> **Largest delay-insensitive code.** On $n\ge 2$ data wires with return-to-zero signalling and completion recognised from the rising wires alone, no codeword may contain another. The largest number of symbols is
> $$M(n)=\binom{n}{\lfloor n/2\rfloor}.$$

**Comment 1, on "codeword" and "contain".** All wires rest low; this state is the spacer and carries no symbol. To send a symbol, the sender raises a non-empty set $A$ of wires, each once, and holds them high until it is acknowledged. The codeword is the set $A$, and its weight is the number of wires in it. "Contain" means set inclusion: $\{1\}$ is contained in $\{1,2\}$, while $\{1,2\}$ and $\{1,3\}$ do not contain each other. The acknowledge wire is separate and is not counted in $n$. Each wire has a finite delay with no known upper bound, and the delays may differ from one symbol to the next. The receiver must name the sent symbol correctly after a finite time, whatever the delays are.

**Comment 2, on "no codeword may contain another": why it is necessary.** Suppose that $A$ and $B$ are both codewords and $A$ is a proper subset of $B$. When $A$ is sent, the receiver names it at some finite time $t$. Now send $B$, give the wires of $A$ the same delays as before, and let the remaining wires of $B$ rise after $t$. Up to $t$ the receiver sees the same history, so it names $A$, which is wrong. Neither a timer nor a record of the order of arrival helps, because both histories agree in time and in order.

**Comment 3, on the same words: why it is sufficient.** Let no codeword contain another, and let the receiver name $A$ as soon as all wires of $A$ are high. While $B$ is being sent, the set $R$ of high wires satisfies $R\subseteq B$. If the receiver names $A$, then $A\subseteq R\subseteq B$. The condition forces $A=B$, hence $R=B$. The name is therefore correct, and it comes when the last wire of $B$ has risen.

This also secures the return phase. At the acknowledgement no rise is still under way. The sender then lowers its wires, the receiver withdraws the acknowledgement when all wires are low, and the next symbol starts from a true spacer.

**Comment 4, on the smallest model: four wires.** Raising one wire per symbol gives $n$ symbols on $n$ wires. The formula gives 2 for $n=2$ and 3 for $n=3$, which is no gain over this code. Four wires are the smallest case with a gain, since $M(4)=$ 6.

To prove this value, list all orders in which the four wires could be raised one after another until all are high. There are $4!=$ 24 such orders. They are a counting device: in a transmission only the wires of one codeword rise. An order passes through a set $A$ if the wires of $A$ come first. For a set of weight $k$ this happens in $k!\,(4-k)!$ orders.

| Weight $k$ | Sets of this weight | Orders through each set |
|---|---|---|
| 1 | 4 | 6 |
| 2 | 6 | 4 |
| 3 | 4 | 6 |
| 4 | 1 | 24 |

The sets met along one order are nested. An order therefore passes through at most one codeword, and no order is counted twice. With $a_k$ codewords of weight $k$,
$$1!\,3!\,a_1+2!\,2!\,a_2+3!\,1!\,a_3+4!\,a_4\le 4!.$$
Division by $2!\,2!$ and rearrangement give
$$a_1+a_2+a_3+a_4\le 6-\tfrac12a_1-\tfrac12a_3-5a_4.$$
The left side is the number of symbols, so it is at most 6. Equality requires $a_1=a_3=a_4=0$ and $a_2=6$. The best code is thus
$$\{1,2\},\ \{1,3\},\ \{1,4\},\ \{2,3\},\ \{2,4\},\ \{3,4\}.$$
Two different sets of equal weight cannot contain each other, so this code is allowed.

**Comment 5, on "largest": a full code need not be a largest code.** Take the four codewords
$$\{1\},\ \{2,3\},\ \{2,4\},\ \{3,4\}.$$
None contains another, and none can be added. A further set with wire 1 would contain $\{1\}$. A further non-empty set without wire 1 is either a single wire, which lies in one of the pairs, or $\{2,3,4\}$, which contains them all. Yet the code has two symbols fewer than the best one. The count of orders shows the loss: its codewords use 18 of the 24 orders. The others begin with one of the wires 2, 3, 4 and have wire 1 in second place; they meet no codeword. Adding codewords until none fits is therefore no proof of optimality.

**Comment 6, on Sperner's theorem: from four wires to $n$.** The same count with $n!$ orders gives
$$\sum_{k=1}^{n}a_k\,k!\,(n-k)!\le n!,\qquad\text{or}\qquad \sum_{k=1}^{n}\frac{a_k}{\binom nk}\le 1.$$
It remains to find the largest binomial coefficient. From
$$\frac{\binom n{k+1}}{\binom nk}=\frac{n-k}{k+1}$$
the coefficients grow with $k$ as long as $k<(n-1)/2$ and fall once $k>(n-1)/2$. The largest value is therefore $\binom n{\lfloor n/2\rfloor}$. Replacing each denominator by this value can only lower the sum, so
$$\frac{\sum_k a_k}{\binom n{\lfloor n/2\rfloor}}\le\sum_k\frac{a_k}{\binom nk}\le1 .$$
This is the upper bound. All sets of weight $\lfloor n/2\rfloor$ together attain it, and for $n\ge2$ the spacer is not among them. Setting $n=4$ returns the value 6 of the model.

For even $n$ the largest coefficient occurs at $k=n/2$ alone. Any codeword of another weight makes the first inequality strict, so the best code is unique, as it was for four wires. For odd $n$ the ratio equals 1 at $k=(n-1)/2$, and the two middle weights give two codes of the same largest size.

**Comment 7, on a chiplet link with 12 wires.** Let all 12 wires carry data, with the acknowledge wire extra. The bound is
$$M=\binom{n}{n/2}=\ 924$$
symbols per handshake, reached by raising 6 wires for each symbol. This corresponds to $\log_2M=$ 9.85 bits if all symbols are equally likely. A fixed assignment of binary words to single symbols needs $2^b\le M$, so it carries $b=\lfloor\log_2M\rfloor=$ 9 bits and leaves 412 codewords free.

Dual-rail coding groups the wires in pairs and raises one wire of each pair. It offers $2^{n/2}=$ 64 symbols, or 6 bits. Each of its codewords also has weight $n/2$, so the dual-rail code is a part of the best code. Both codes make the same number of data-wire transitions per handshake, namely $n/2$ rises and $n/2$ falls. The gain of 3 bits comes from admitting the sets that raise both wires of some pairs and neither wire of others.

The lead of the best code over dual-rail coding grows with the number of wires: the two are level at $n=2$, and on the link with 12 wires they are 3.85 bits apart. Plotted for even $n$ are $\log_2M(n)$, not rounded down to whole bits, and the dual-rail value $n/2$, both for equally likely symbols.

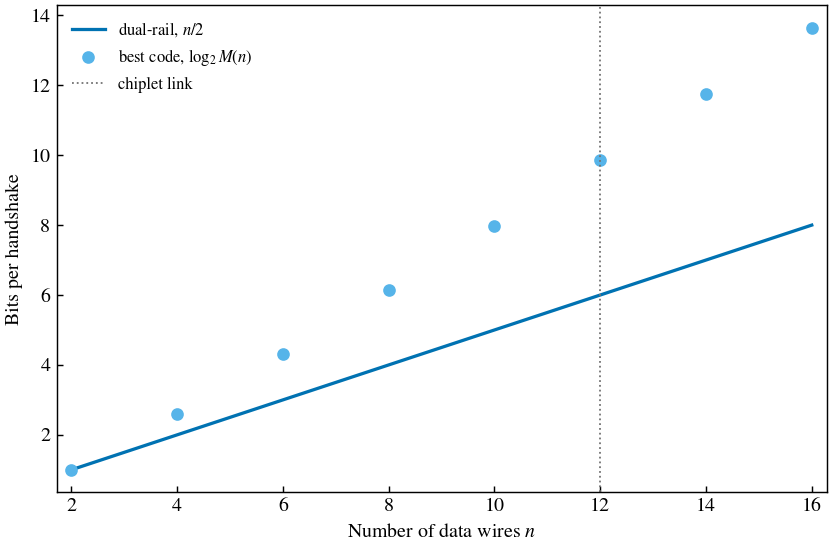

